# Margin comments on the Gibbs–Konovalov equation

**The result.** Two phases $a$ and $b$ of a binary system coexist at temperature $T$ and pressure $P$ with the compositions $x_a$ and $x_b$. Along the $a$ boundary

$$\Sigma_a\,dT-\Phi_a\,dP+(x_b-x_a)\,G_a''\,dx_a=0 ,$$

$$\Sigma_a=S_b-S_a-(x_b-x_a)S_a',\qquad \Phi_a=V_b-V_a-(x_b-x_a)V_a' .$$

At constant pressure, and where $\Sigma_a\neq 0$, the slope of the boundary is

$$\frac{dT}{dx_a}=-\frac{(x_b-x_a)\,G_a''}{\Sigma_a}.$$

**Premises and conventions.**

- The components are 1 and 2, and $x$ is the mole fraction of component 2.
- Each phase is homogeneous and has a molar Gibbs energy $G(T,P,x)$. Surface and elastic energies are left out of the model.
- For $0<x<1$ each $G$ is four times continuously differentiable in its variables.
- A prime is a derivative with respect to $x$ at constant $T$ and $P$. The molar entropy is $S=-\partial G/\partial T$, and the molar volume is $V=\partial G/\partial P$.
- A quantity with index $a$ is taken at $x_a$, one with index $b$ at $x_b$. The difference of compositions is $\delta=x_b-x_a$.
- Equilibrium means that each component has the same chemical potential in both phases.

## 1. To "the two phases share a tangent"

The equilibrium condition concerns chemical potentials, while the result contains molar quantities. The link is the Gibbs energy of $n=n_1+n_2$ moles, $nG(T,P,x)$ with $x=n_2/n$. Here

$$\frac{\partial x}{\partial n_1}=-\frac{x}{n},\qquad \frac{\partial x}{\partial n_2}=\frac{1-x}{n}.$$

Differentiation of $nG$ with respect to $n_1$ and $n_2$ gives

$$\mu_1=G-xG',\qquad \mu_2=G+(1-x)G' .$$

Their difference is $\mu_2-\mu_1=G'$. Equal potentials in the two phases therefore require equal slopes:

$$E\equiv G_b'-G_a'=0 .$$

The equality of $\mu_1$ reads $G_b-x_bG_b'=G_a-x_aG_a'$. Replacing $G_b'$ by $G_a'$ turns it into

$$F\equiv G_b-G_a-(x_b-x_a)G_a'=0 .$$

Conversely, $E=0$ and $F=0$ give back both equalities. Geometrically, $F=0$ says that the tangent to $G_a$ at $x_a$ passes through the point of phase $b$, and $E=0$ says that it touches the curve there.

## 2. To "differentiate along the boundary"

A state on the boundary has four variables, $T$, $P$, $x_a$ and $x_b$. A move along the boundary changes them so that $F$ stays zero. The total differentials are

$$dG_b=-S_b\,dT+V_b\,dP+G_b'\,dx_b,$$

$$dG_a=-S_a\,dT+V_a\,dP+G_a'\,dx_a,$$

$$dG_a'=-S_a'\,dT+V_a'\,dP+G_a''\,dx_a .$$

The last line uses the equality of mixed second derivatives: $\partial G_a'/\partial T=-S_a'$ and $\partial G_a'/\partial P=V_a'$. The product in $F$ contributes two parts,

$$d\left[(x_b-x_a)G_a'\right]=(dx_b-dx_a)G_a'+(x_b-x_a)\,dG_a' .$$

Collecting $dF$ by differentials gives these coefficients:

- of $dT$: $-S_b+S_a+(x_b-x_a)S_a'=-\Sigma_a$;
- of $dP$: $V_b-V_a-(x_b-x_a)V_a'=\Phi_a$;
- of $dx_b$: $G_b'-G_a'$, which is zero by $E=0$;
- of $dx_a$: $-G_a'+G_a'-(x_b-x_a)G_a''=-(x_b-x_a)G_a''$.

Thus $dF=0$ reads $-\Sigma_a\,dT+\Phi_a\,dP-(x_b-x_a)G_a''\,dx_a=0$. Multiplication by $-1$ yields the stated equation.

The composition of the other phase still enters through $x_b$, $S_b$ and $V_b$, but its change $dx_b$ has dropped out. This is a consequence of tangency, so no ideal or regular solution model has been used.

## 3. To "and likewise for the other boundary"

The premises treat $a$ and $b$ alike, so the labels may be exchanged. The exchanged equation, multiplied by $-1$, is

$$\Sigma_b\,dT-\Phi_b\,dP+(x_b-x_a)G_b''\,dx_b=0,$$

$$\Sigma_b=S_b-S_a-(x_b-x_a)S_b',\qquad \Phi_b=V_b-V_a-(x_b-x_a)V_b' .$$

The two entropy brackets differ in the derivative they contain:

$$\Sigma_a-\Sigma_b=(x_b-x_a)(S_b'-S_a').$$

They may be interchanged at a point if the compositions agree there or if $S_a'=S_b'$.

## 4. To "dividing by $dx_a$"

From here on the pressure is constant. Division by $dx_a$ presupposes that $T$ is a differentiable function of $x_a$ along the boundary. The implicit function theorem supplies this from the pair $F=0$, $E=0$, solved for $T$ and $x_b$. The required determinant is

$$\frac{\partial F}{\partial T}\frac{\partial E}{\partial x_b}-\frac{\partial F}{\partial x_b}\frac{\partial E}{\partial T}=-\Sigma_a G_b'' ,$$

because $\partial F/\partial x_b=E=0$ on the boundary. If $\Sigma_a\neq0$ and $G_b''\neq0$, then $T(x_a)$ and $x_b(x_a)$ exist near the point and are differentiable, and the slope formula follows.

At fixed $x_a$ the undivided equation also gives the shift of the boundary with pressure, $(\partial T/\partial P)_{x_a}=\Phi_a/\Sigma_a$, where $\Sigma_a\neq0$.

## 5. To "the entropy of transformation"

The bracket $\Sigma_a$ is not the plain difference $S_b-S_a$ unless $(x_b-x_a)S_a'=0$. Its meaning comes from the partial molar entropies of phase $a$,

$$s_1^a=S_a-x_aS_a',\qquad s_2^a=S_a+(1-x_a)S_a' .$$

Weighting them with the composition of $b$ gives

$$(1-x_b)s_1^a+x_bs_2^a=S_a+(x_b-x_a)S_a' .$$

Hence $\Sigma_a=S_b-(1-x_b)s_1^a-x_bs_2^a$. It is the entropy gained when one mole of $b$ forms from material drawn out of so large an amount of $a$ that $x_a$ stays fixed.

The same quantity can be written with enthalpies. With $H=G+TS$,

$$H_b-H_a-(x_b-x_a)H_a'=F+T\Sigma_a=T\Sigma_a ,$$

since $F=0$ at equilibrium. The corresponding heat at constant $T$ and $P$, divided by $T$, may therefore replace $\Sigma_a$.

## 6. To "the boundary is horizontal at equal compositions"

Let $\Sigma_a$ be finite and nonzero, $G_a''$ finite and $G_b''\neq0$. The slope formula then gives an equivalence:

$$\frac{dT}{dx_a}=0\quad\Longleftrightarrow\quad x_b=x_a\ \text{ or }\ G_a''=0 .$$

Finiteness of the bracket alone does not suffice for the step from right to left. If $\Sigma_a=0$ at a point where also $(x_b-x_a)G_a''=0$, the differential equation becomes $0=0$ and leaves the slope undecided.

If instead $\Sigma_a=0$ while $(x_b-x_a)G_a''\neq0$, the equation demands $dx_a=0$. The boundary is then vertical in a diagram with $T$ plotted upwards.

## 7. To "the curves touch at a maximum or a minimum"

A zero slope alone does not decide between a maximum, a minimum and an inflection. At a congruent point let $x_a=x_b=x_0$ with $0<x_0<1$, $\Delta S=S_b-S_a\neq0$, $G_a''>0$ and $G_b''>0$. Both boundaries pass through this point, and both have zero slope there.

The condition $E=0$ supplies what the slope formula lacks. With $dT=0$ at the point, $dE=0$ becomes $G_b''\,dx_b=G_a''\,dx_a$, so

$$\frac{dx_b}{dx_a}=\frac{G_a''}{G_b''},\qquad \frac{d\delta}{dx_a}=\frac{G_a''}{G_b''}-1 .$$

Now differentiate $dT/dx_a=-\delta\,G_a''/\Sigma_a$ once more. The term with the derivative of $G_a''/\Sigma_a$ carries the factor $\delta=0$ and vanishes. At the congruent point $\Sigma_a=\Delta S$, and there remains

$$\frac{d^2T}{dx_a^2}=\frac{G_a''\,(G_b''-G_a'')}{G_b''\,\Delta S}.$$

Exchange of labels, with $\Delta S\to-\Delta S$, gives

$$\frac{d^2T}{dx_b^2}=\frac{G_b''\,(G_b''-G_a'')}{G_a''\,\Delta S}.$$

Let $b$ be the phase of higher entropy. If $G_b''>G_a''$, both curvatures are positive and the congruent point is a minimum. If $G_b''<G_a''$, it is a maximum. The ratio of the $b$ curvature to the $a$ curvature is $(G_b''/G_a'')^2$, so the two boundaries separate at second order when $G_a''\neq G_b''$.

## 8. To "or where $G_a''$ vanishes"

This case is restricted if the boundary belongs to stable equilibrium. Stability requires that $G_a$ nowhere lies below the common tangent. Let $f(x)$ be the height of $G_a(x)$ above that tangent at fixed $T$ and $P$. Then $f\ge0$, and $f(x_a)=f'(x_a)=0$ by tangency. A minimum at an interior point requires $f''(x_a)=G_a''\ge0$.

Suppose $G_a''=0$. If $G_a'''$ were nonzero, $f$ would begin with a cubic term and would be negative on one side of $x_a$. Stability therefore demands

$$G_a''=0,\qquad G_a'''=0,$$

which are the conditions for a critical point of phase $a$. A boundary point with $G_a''=0$ and $G_a'''\neq0$ does not represent stable equilibrium.

Suppose further that the boundary is stable on both sides of such a critical point, with $x_b\neq x_a$, $\Sigma_a\neq0$ and $G_b''\neq0$. Near the point $(x_b-x_a)/\Sigma_a$ keeps its sign by continuity, and $G_a''\ge0$ on both sides. So $dT/dx_a$ does not change sign, and the point is no strict maximum or minimum of $T(x_a)$.

## 9. To "the compositions also agree at the pure component"

At $x\to0$ both compositions vanish, yet the boundaries can leave the axis with a nonzero slope. The premise that fails is the finiteness of $G_a''$.

Let each phase near $x=0$ have a Gibbs energy that is the sum of $RT[x\ln x+(1-x)\ln(1-x)]$ and a function smooth up to $x=0$. Let $x_b/x_a\to k$ with $k$ finite and positive, and let pure component 1 have the transformation entropy $\Delta S_1\neq0$. Then $G_a''$ equals $RT/[x_a(1-x_a)]$ plus a bounded term, and

$$(x_b-x_a)\,G_a''\to RT(k-1).$$

In $\Sigma_a$ the mixing entropies vanish with $x\ln x$. The product $(x_b-x_a)S_a'$ contains at most $x_a\ln x_a$ times a bounded factor, besides terms of order $x_a$, and vanishes as well. Thus $\Sigma_a\to\Delta S_1$ and

$$\frac{dT}{dx_a}\to\frac{RT(1-k)}{\Delta S_1}.$$

The limit is zero for $k=1$. For every other $k$ the boundary starts with a finite inclination, although $x_a=x_b=0$ at its end.

## 10. To "for example, bcc and hcp in Ti–Zr"

**Model.** Let $a$ be an hcp solution and $b$ a bcc solution of Ti (component 1) and Zr (component 2), at constant pressure. Both are regular solutions with constant interaction parameters. All parameters are assumed, so the results describe this model and not the measured Ti–Zr diagram:

- assumed transformation temperatures $T_1=$ 1150 K for Ti and $T_2=$ 1140 K for Zr;
- an assumed transformation entropy from hcp to bcc, $s=$ 3.5 J/(mol K), the same for both components and independent of temperature;
- assumed interaction parameters $\Omega_a=$ 5 kJ/mol and $\Omega_b=$ 1 kJ/mol.

The energy of each component is counted from its pure hcp form at the same $T$. This subtracts the same linear function of $x$ from $G_a$ and $G_b$, which changes neither $G''$ nor $\Sigma_a$ nor $\Sigma_b$. With $m(x)=x\ln x+(1-x)\ln(1-x)$,

$$G_a=RT\,m(x_a)+\Omega_ax_a(1-x_a),$$

$$G_b=s\left[(1-x_b)(T_1-T)+x_b(T_2-T)\right]+RT\,m(x_b)+\Omega_bx_b(1-x_b).$$

**Tie line.** The formulas of comment 1 give the potentials $RT\ln(1-x)+\Omega x^2$ and $RT\ln x+\Omega(1-x)^2$. In bcc the terms $s(T_1-T)$ and $s(T_2-T)$ are added. Both equalities are linear in $T$ and yield

$$T=\frac{sT_1+\Omega_bx_b^2-\Omega_ax_a^2}{s-R\ln\frac{1-x_b}{1-x_a}}=\frac{sT_2+\Omega_b(1-x_b)^2-\Omega_a(1-x_a)^2}{s-R\ln\frac{x_b}{x_a}} .$$

For the chosen hcp composition $x_a=$ 0.3, the equality of the two fractions is one equation for $x_b$. Its numerical root is $x_b=$ 0.3512, and the temperature is $T=$ 895.2 K.

This tie line is stable. Since $x(1-x)\le\frac14$, each phase has $G''\ge4RT-2\Omega$, and this bound is positive for both at the temperature found. Each curve is therefore convex and lies on or above its tangent, which here is common to both.

**Ingredients of the slopes.** Differentiation of the model energies gives

$$G_a''=\frac{RT}{x_a(1-x_a)}-2\Omega_a,\qquad G_b''=\frac{RT}{x_b(1-x_b)}-2\Omega_b ,$$

$$\Sigma_a=s-R\left[(1-x_b)\ln\frac{1-x_b}{1-x_a}+x_b\ln\frac{x_b}{x_a}\right],$$

$$\Sigma_b=s-R\left[(1-x_a)\ln\frac{1-x_b}{1-x_a}+x_a\ln\frac{x_b}{x_a}\right].$$

| Boundary | $G''$ in kJ/mol | $\Sigma$ in J/(mol K) | $dT/dx$ in K | Slope in K per atomic percent Zr |
|---|---|---|---|---|
| hcp | 25.4 | 3.45 | −377 | −3.77 |
| bcc | 30.7 | 3.55 | −442 | −4.42 |

Both slopes are negative because bcc is the phase richer in Zr on this tie line, while $G''$ and $\Sigma$ are positive for both boundaries.

The hcp slope can be checked without the Gibbs–Konovalov equation. Solving the tie line again at $x_a\pm$ 0.001 and dividing the temperature difference by the composition difference gives −377 K.

**Congruent point of the same model.** Equal compositions require $G_a=G_b$ and $G_a'=G_b'$ at one $x_0$. The first condition gives

$$T_0=T_1+x_0(T_2-T_1)-\frac{\Omega_a-\Omega_b}{s}\,x_0(1-x_0).$$

The second is $s(T_2-T_1)=(\Omega_a-\Omega_b)(1-2x_0)$, hence

$$x_0=\frac12+\frac{s(T_1-T_2)}{2(\Omega_a-\Omega_b)} .$$

The values are $x_0=$ 0.5044 and $T_0=$ 859.3 K. There $\Delta S=s>0$ and $G_b''-G_a''=2(\Omega_a-\Omega_b)>0$, so comment 7 makes the point a minimum. The curvatures $d^2T/dx^2$ are 1600 K for the hcp boundary and 3270 K for the bcc boundary. In this model the boundary falls by 3.77 K per atomic percent Zr at the hcp composition $x_a=$ 0.3, and both boundaries become horizontal at $x_0$.

The plot below shows both boundaries of this model at constant pressure, with $T_1=$ 1150 K, $T_2=$ 1140 K, $s=$ 3.5 J/(mol K), $\Omega_a=$ 5 kJ/mol and $\Omega_b=$ 1 kJ/mol held fixed. The curves touch at their common minimum at $x_0$, and the bcc boundary rises more steeply from it on either side. Toward the pure components they approach each other again, but there they arrive with a nonzero slope.

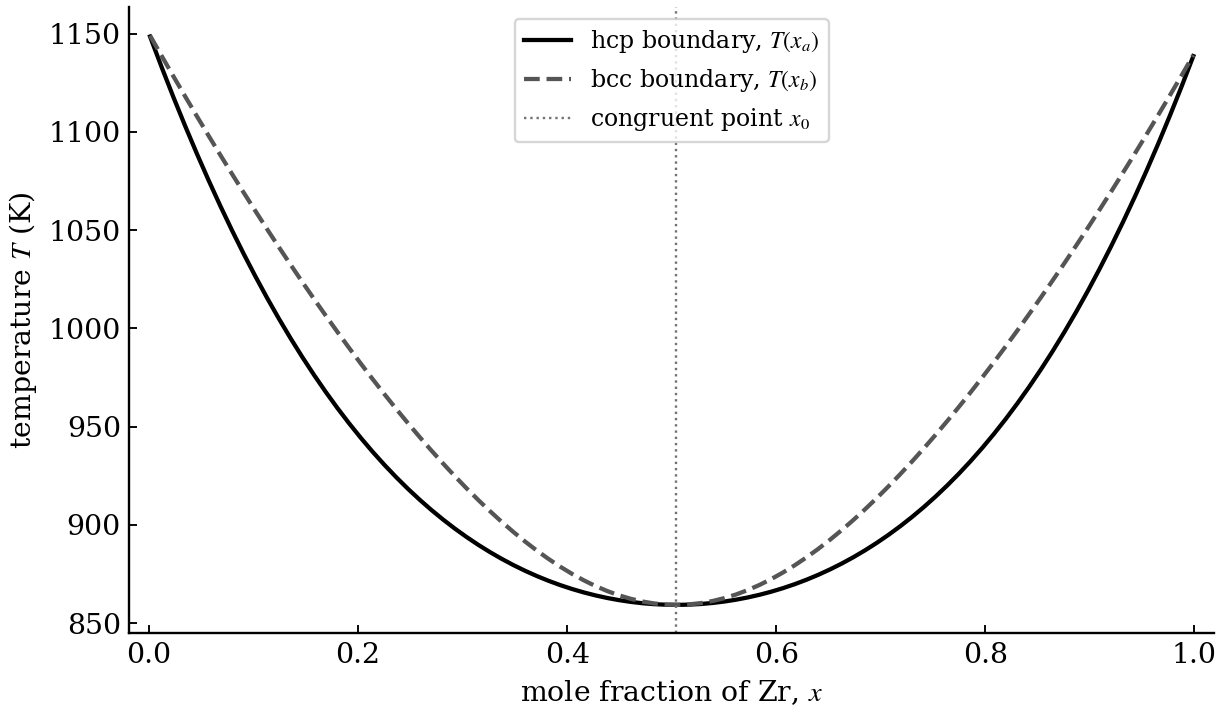

